## Delay of a uniform trunk

I model the clock trunk as a straight metal line of length $L$ and uniform width $w$. A step source drives it through a buffer resistance $R_d$, and it ends in a load $C_L$. The sheet resistance $r_s$, the capacitance per unit area $c_a$ and the fringe capacitance per unit length $c_f$ are positive and independent of $w$. The line therefore has resistance $r_s/w$ and capacitance $c_a w+c_f$ per unit length.

The Elmore delay adds up each resistance times all the capacitance downstream of it. With $x$ measured from the buffer,

$$T=R_d\left[(c_a w+c_f)L+C_L\right]+\int_0^L\frac{r_s}{w}\left[(c_a w+c_f)(L-x)+C_L\right]dx .$$

I do the integral and abbreviate $A=c_fL/2+C_L$:

$$T(w)=R_d(c_fL+C_L)+\frac{r_sc_aL^2}{2}+R_dc_aLw+\frac{r_sLA}{w}.$$

The third term charges the buffer for added width, and the fourth rewards width with lower line resistance. Setting $dT/dw=R_dc_aL-r_sLA/w^2$ to zero gives

$$w^*=\sqrt{\frac{r_s\,(c_fL/2+C_L)}{R_d\,c_a}} .$$

Since $d^2T/dw^2=2r_sLA/w^3>0$, this is the minimum. The last two terms are equal there, so

$$T^*=R_d(c_fL+C_L)+\frac{r_sc_aL^2}{2}+2L\sqrt{R_dc_ar_sA}.$$

## The question

My trunk has a given length of 5 mm. The other parameters are assumed:

- $R_d$ = 20 Ω
- $r_s$ = 0.02 Ω per square
- $c_a$ = 0.04 fF/µm²
- $c_f$ = 0.1 fF/µm
- $C_L$ = 200 fF

The optimum is $w^*$ = 3.35 µm with $T^*$ = 50.8 ps. At this width the line resistance is 29.8 Ω, so the buffer resistance is the smaller of the two.

I now change one condition at a time, starting from this trunk each time:

1. The buffer resistance is made four times as large.
2. The metal thickness is doubled at fixed resistivity, with $c_a$ and $c_f$ held fixed.
3. The trunk length is doubled.
4. The permittivity around the line is multiplied by $\kappa$ = 0.7, which multiplies both $c_a$ and $c_f$ by $\kappa$ and leaves $C_L$ alone.

How do the optimum width and the least delay respond?

## Prediction by reasoning

**Weaker buffer.** Each added strip of width now costs four times as much delay at the buffer, while its benefit in the line is unchanged. The optimum must narrow. Because $w^*\propto R_d^{-1/2}$, it halves. In $T^*$ the three terms grow by factors 4, 1 and 2, so the delay grows by a factor between 1 and 4.

**Thicker metal.** Doubling the thickness halves $r_s$. There is less line resistance to remove, so width earns less and the optimum narrows by a factor $1/\sqrt2$. The terms of $T^*$ change by factors 1, 1/2 and $1/\sqrt2$. The delay falls, but by less than half.

**Longer trunk.** The area cost and the line resistance both grow in proportion to $L$, and this common factor cancels from the balance. What remains is the larger fringe load in $A$. The optimum widens, but by a factor less than $\sqrt2$, because $C_L$ does not grow. The delay rises by a factor between 1 and 4: its middle term quadruples and the other two grow by less.

**Lower permittivity.** In terms of the original $c_a$ and $c_f$, the new optimum obeys

$$w^{*2}=\frac{r_s}{R_dc_a}\left(\frac{c_fL}{2}+\frac{C_L}{\kappa}\right).$$

The factor $\kappa$ cancels from the fringe part, and the fixed load gains weight. The line widens by a factor between 1 and $1/\sqrt\kappa$. At any fixed width the delay falls, so its minimum falls too. Since $C_L$ is not reduced, the delay stays above $\kappa$ times its old value.

## Check by calculation

I put each changed parameter into the formulas for $w^*$ and $T^*$. The factors are relative to the original trunk.

| Change | $w^*$ (µm) | Width factor | $T^*$ (ps) | Delay factor |
|---|---:|---:|---:|---:|
| None | 3.35 | 1 | 50.8 | 1 |
| $R_d\to4R_d$ | 1.68 | 0.500 | 120 | 2.35 |
| $r_s\to r_s/2$ | 2.37 | 0.707 | 38.0 | 0.747 |
| $L\to2L$ | 4.18 | 1.25 | 131 | 2.58 |
| $c_a,c_f\to\kappa c_a,\kappa c_f$ | 3.66 | 1.09 | 38.5 | 0.757 |

All four signs agree with the reasoning, and every factor has the predicted value or lies within the predicted bounds.

I also want the price of leaving the line at its old width after weakening the buffer. Subtracting the minimum from $T(w)$ gives

$$T(w)-T^*=R_dc_aL\,\frac{(w-w^*)^2}{w}.$$

Here the buffer resistance is four times the original $R_d$, the old width is $w_0$ and the new optimum is $w_0/2$. The excess is therefore $R_dc_aLw_0$, with $R_d$ the original resistance. It amounts to 13.4 ps, which narrowing the trunk to its new optimum removes.

The line width $w$ is varied in the plot of the delay $T(w)$ for the original and the weakened buffer, with $L$ = 5 mm, $r_s$ = 0.02 Ω per square, $c_a$ = 0.04 fF/µm², $c_f$ = 0.1 fF/µm and $C_L$ = 200 fF held fixed. With the weaker buffer the whole curve lies higher and its minimum sits at half the old width. The point at the old width lies above this minimum by the excess just found.

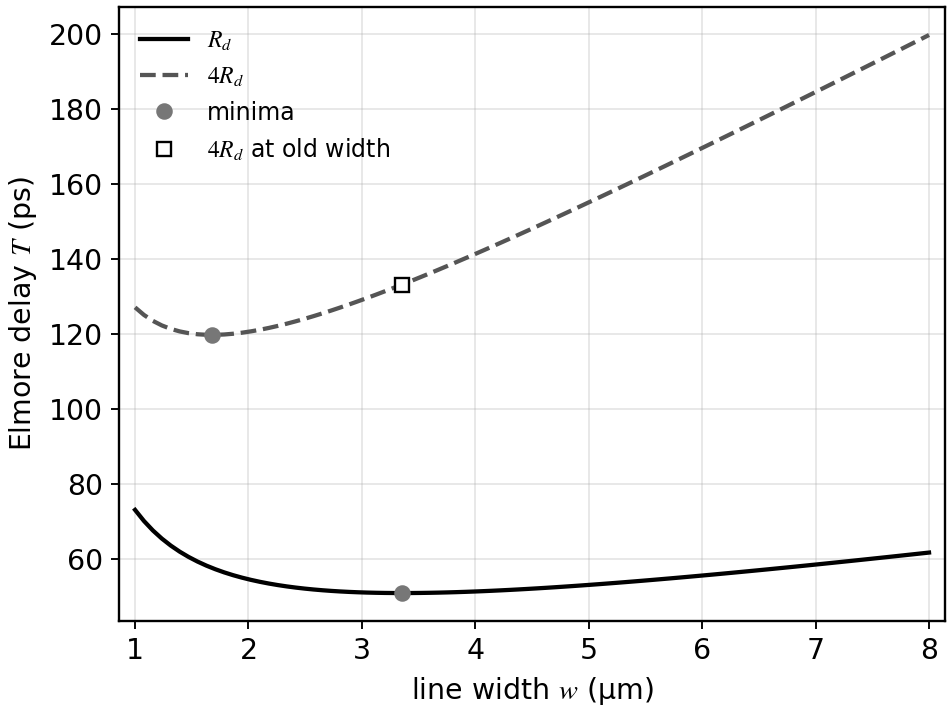

